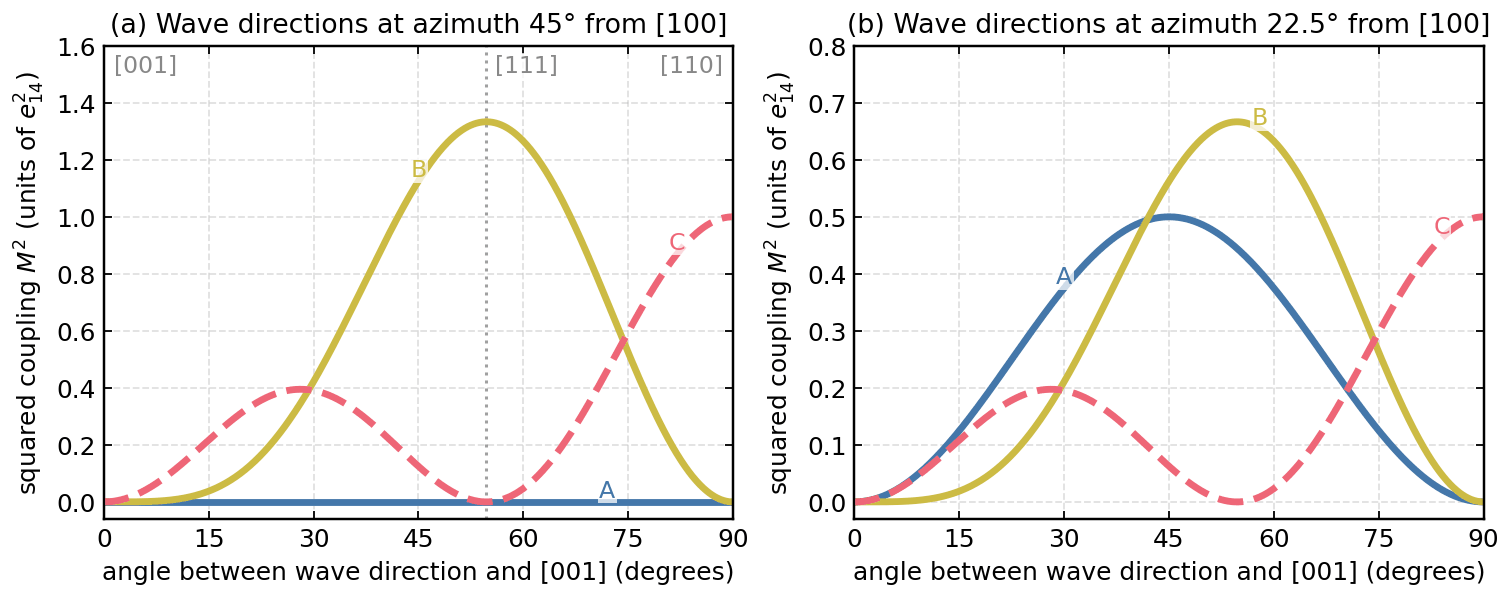

Choose the wave by what your setup fixes: the direction of travel, the displacement amplitude or the acoustic power. The curves give the squared electric potential per squared displacement amplitude, up to a common factor, for sound in a zincblende crystal. B vibrates along its direction of travel. A and C are shear waves: A vibrates perpendicular to [001], C in the plane containing [001] and the travel direction.

**Direction and amplitude fixed:** at your angle, compare B with the sum A + C. The curves assume isotropic elasticity, so both shear waves share one speed and can be combined into a single wave. Its best vibration direction gives A + C.

- **B** wins from about 29° to 74° in (a), and from 45° to 71° in (b).
- **Shear** wins on either side. In (a) that means pure C, since A produces no potential; in (b) it's generally a mixture.

In a real crystal the shear speeds generally differ and all three vibrations can mix, so calculate the actual waves for your direction before building.

**Direction free, amplitude fixed:** use B along [111]. Read its peak in (a), divide by C's value at [110], and take the square root, because the curves show squares. You gain about 15% in potential.

**Power and frequency fixed:** power scales as speed times amplitude squared, so compare $M^2/v$, where $v$ is the sound speed. At a fixed direction, this favours the slower shear waves over a wider range of angles.

With direction free, the choice flips. At a given density, $v$ grows as the square root of the stiffness. For cubic SiC, rough typical elastic constants give 557 GPa for B along [111] and 250 GPa for C along [110], so B is faster by

$$\sqrt{557/250}\approx1.49.$$

That outweighs B's lead in the figure: its squared potential ends up about 11% below C's. I'd launch C along [110], with the vibration aligned with [001].